# Capillary filling time for polymer pore stuffing

## Statement

In pore stuffing, a polymer melt placed on a porous low-permittivity film is drawn into the pores by capillarity. A melt of viscosity $\eta$ and surface tension $\gamma$, with contact angle $\theta$ and $\cos\theta>0$, fills a straight open pore of radius $r$ and length $h$ in the time

$$t_f=\frac{2\eta h^2}{\gamma r\cos\theta}.\tag{1}$$

At an earlier time $t$ the filled length is $z=h\sqrt{t/t_f}$, which is the Lucas–Washburn law. The premises are:

1. The pore is a rigid circular cylinder, empty at $t=0$ and fed by a reservoir at constant pressure $p_0$.
2. The melt is an incompressible Newtonian continuum of uniform viscosity and does not slip at the wall.
3. The surface tension and the contact angle are constant. The angle is measured through the melt and obeys Young's equation.
4. The flow is parallel to the axis over the whole filled length. Additional dissipation at the entrance and at the meniscus is omitted.
5. The gas leaves freely through the far end and stays at pressure $p_0$.
6. Inertia and gravity are omitted.

Under these premises, a model with one coordinate, the filled length, and one velocity mode, a parabola, gives Eq. (1) exactly. A single mode of any other shape gives a longer time.

## Driving force and flow equation

An advance $dz$ of the meniscus replaces an area $2\pi r\,dz$ of dry wall by wetted wall and leaves the area of the meniscus unchanged. Let $\gamma_{sg}$ and $\gamma_{sl}$ be the free energies per area of dry and wetted wall. Young's equation, $\gamma_{sg}-\gamma_{sl}=\gamma\cos\theta$, gives the free energy up to a constant as

$$G(z)=-Fz,\qquad F=2\pi r\gamma\cos\theta .$$

The force $F$ divided by the cross-section is the capillary pressure,

$$P_c=\frac{F}{\pi r^2}=\frac{2\gamma\cos\theta}{r}.\tag{2}$$

The pressure in the melt falls from $p_0$ at the entrance to $p_0-P_c$ behind the meniscus.

Let $u$ be the axial velocity. By incompressibility it does not vary along the axis, and its mean $U$ over the cross-section equals the meniscus speed $\dot z$. With $\nabla$ the gradient in the cross-section, the dissipated power is $\eta z\int|\nabla u|^2dA$. Half this power plus $dG/dt$ defines the Rayleigh function

$$\mathcal R[u]=\frac{\eta z}{2}\int|\nabla u|^2\,dA-P_c\int u\,dA .\tag{3}$$

For a variation $\delta u$ that vanishes at the wall, integration by parts gives

$$\delta\mathcal R=-\int\left(\eta z\nabla^2u+P_c\right)\delta u\,dA .$$

Thus $\mathcal R$ is stationary when $\eta\nabla^2u=-P_c/z$. This is the Stokes equation for the pressure gradient $-P_c/z$, so the flow at each instant follows from the stationary point of Eq. (3).

## The one-mode model

Let $s$ be the distance from the axis divided by $r$, so that $dA=2\pi r^2s\,ds$. Keep the single basis function

$$f(s)=2(1-s^2),\qquad u=Uf(s).$$

It vanishes at the wall and has unit mean, $\int_0^1 f\,2s\,ds=1$. Its drag factor is

$$K=\int|\nabla f|^2\,dA=2\pi\int_0^1(4s)^2\,s\,ds=8\pi .$$

Equation (3) becomes a quadratic in the one amplitude $U$:

$$\mathcal R=\tfrac12K\eta zU^2-FU .$$

Its minimum lies at

$$U=\dot z=\frac{F}{K\eta z}=\frac{\gamma r\cos\theta}{4\eta z}.\tag{4}$$

The force is constant while the drag grows in proportion to the filled length. Integrating $z\,dz$ from the empty pore gives

$$z^2=\frac{2Ft}{K\eta}=\frac{\gamma r\cos\theta}{2\eta}\,t .$$

The meniscus reaches $z=h$ at

$$t=\frac{K\eta h^2}{2F}=\frac{2\eta h^2}{\gamma r\cos\theta},\tag{5}$$

which is Eq. (1).

## Comparison with the general flow

**Further modes have zero amplitude.** Any velocity field that vanishes at the wall, axisymmetric or not, can be written as $u=Uf+w$. Here $U$ is its mean, and the remainder $w$ has zero mean and vanishes at the wall. The Laplacian of the parabola is a constant, $\nabla^2f=-8/r^2$, so

$$\int\nabla f\cdot\nabla w\,dA=-\int w\,\nabla^2f\,dA=\frac{8}{r^2}\int w\,dA=0 .$$

The remainder has no viscous coupling to the parabola, and the capillary pressure does no net work on it. Equation (3) therefore separates:

$$\mathcal R=4\pi\eta zU^2-FU+\frac{\eta z}{2}\int|\nabla w|^2\,dA .\tag{6}$$

The last term is positive unless $w$ is constant, and the wall condition makes that constant zero. The minimum over all fields is thus the minimum of the one-mode model. This proves Eq. (1) under premises 1–6.

As an example, take the second mode $w=b(1-s^2)(1-3s^2)$, which has zero mean. It adds $2\pi\eta zb^2$ to $\mathcal R$, so its amplitude $b$ vanishes at the minimum.

**Other single modes overestimate the time.** A different basis function of unit mean is $f+w$ with a nonzero, dimensionless remainder $w$. Its drag factor is $8\pi+\int|\nabla w|^2dA$, and the first form of Eq. (5) then gives a time longer than $t_f$. For the family

$$f_n=\frac{n+2}{n}\,(1-s^n),\qquad n\ge1,$$

the drag factor is

$$K_n=2\pi(n+2)^2\int_0^1s^{2n-1}\,ds=\frac{\pi(n+2)^2}{n}.$$

The corresponding filling time $t_n$ obeys

$$\frac{t_n}{t_f}=\frac{K_n}{8\pi}=1+\frac{(n-2)^2}{8n}.\tag{7}$$

The excess vanishes at $n=2$, the parabola.

## Numbers for a viscous melt

Take a melt with $\eta=$ 10000 Pa s and pores with $r=$ 1 nm. The model film has an assumed pore length $h=$ 200 nm, an assumed surface tension $\gamma=$ 0.03 N/m and an assumed $\cos\theta=$ 0.8. The results belong to this model, in which the continuum and no-slip premises are imposed at the stated radius.

Equation (2) gives $P_c=$ 48 MPa, and Eq. (1) gives

$t_f=$ 33.3 s.

The filling proceeds as follows.

| $z/h$ | $t/t_f$ | Time (s) | Meniscus speed (nm/s) |
|---|---|---|---|
| 1/4 | 1/16 | 2.08 | 12 |
| 1/2 | 1/4 | 8.33 | 6 |
| 3/4 | 9/16 | 18.8 | 4 |
| 1 | 1 | 33.3 | 3 |

The second half of the pore takes three times as long as the first. Doubling the length raises the filling time to 133 s. Doubling the radius halves the capillary pressure but quadruples the mean speed at a given pressure gradient, so the time falls to 16.7 s.

For the original pore, the one-mode models of Eq. (7) compare with the general result as follows.

| $n$ | $K_n/\pi$ | $t_n$ (s) | $t_n/t_f$ |
|---|---|---|---|
| 1 | 9 | 37.5 | 9/8 |
| 2 | 8 | 33.3 | 1 |
| 3 | 25/3 | 34.7 | 25/24 |
| 6 | 32/3 | 44.4 | 4/3 |

## Size of the inertial and gas terms

**Inertia.** For parallel flow the convective acceleration vanishes, and the inertial force per volume is $\rho\,\partial u/\partial t$, with $\rho$ the density of the melt. On the solution above $U\propto t^{-1/2}$, so this force is largest on the axis, with magnitude $\rho U/t$. The driving force per volume is $P_c/z=8\eta U/r^2$. Their ratio is

$$\frac{\rho r^2}{8\eta t},$$

which is small for $t\gg\rho r^2/(8\eta)$. With an assumed density of 1000 kg/m³ it equals 3.7 × 10⁻²² at $t=t_f$.

**Trapped gas.** Replace premise 5 by a sealed far end that traps an insoluble, isothermal ideal gas, initially at $p_0$. The gas pressure rises to $p_0h/(h-z)$, and the driving pressure becomes $P_c-p_0z/(h-z)$. With $x=z/h$ and $\epsilon=p_0/P_c$, Eq. (4) turns into

$$2x\,t_f\,\frac{dx}{dt}=1-\frac{\epsilon x}{1-x}.$$

Setting $a=1+\epsilon$ and integrating from $x=0$ gives

$$\frac{t}{t_f}=\frac{x^2}{a}-\frac{2\epsilon x}{a^2}-\frac{2\epsilon}{a^3}\ln(1-ax).\tag{8}$$

The filled fraction approaches $1/a$ as $t\to\infty$. At fixed $x<1$, Eq. (8) reduces to the open-pore law $t/t_f=x^2$ as $\epsilon\to0$.

Compared with the open pore, a sealed pore fills at nearly the same rate at first and then falls behind, as the plot of $x$ against $t/t_f$ from Eq. (8) shows for $\epsilon=1/50$, $1/10$ and $1/2$. The open pore is full at $t=t_f$, whereas the sealed pore levels off at $x=1/(1+\epsilon)$, where the excess gas pressure balances $P_c$. The smaller $\epsilon$ is, the longer the filling follows the Lucas–Washburn law.

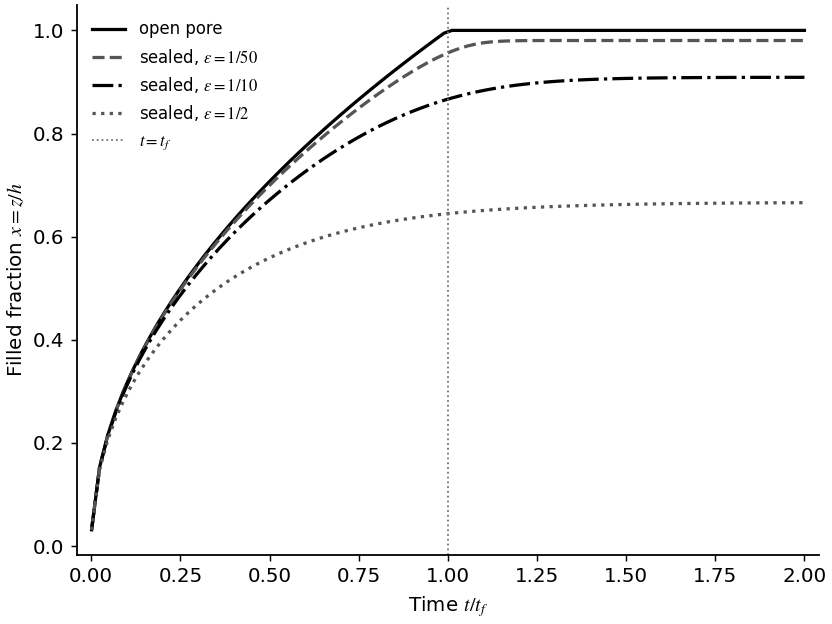

For an assumed $p_0=$ 100 kPa, the model has $\epsilon=$ 0.00208. Reaching $x=$ 0.9 takes 27.14 s in the sealed pore and 27.00 s in the open pore, so the trapped gas lengthens this time by 0.52 percent.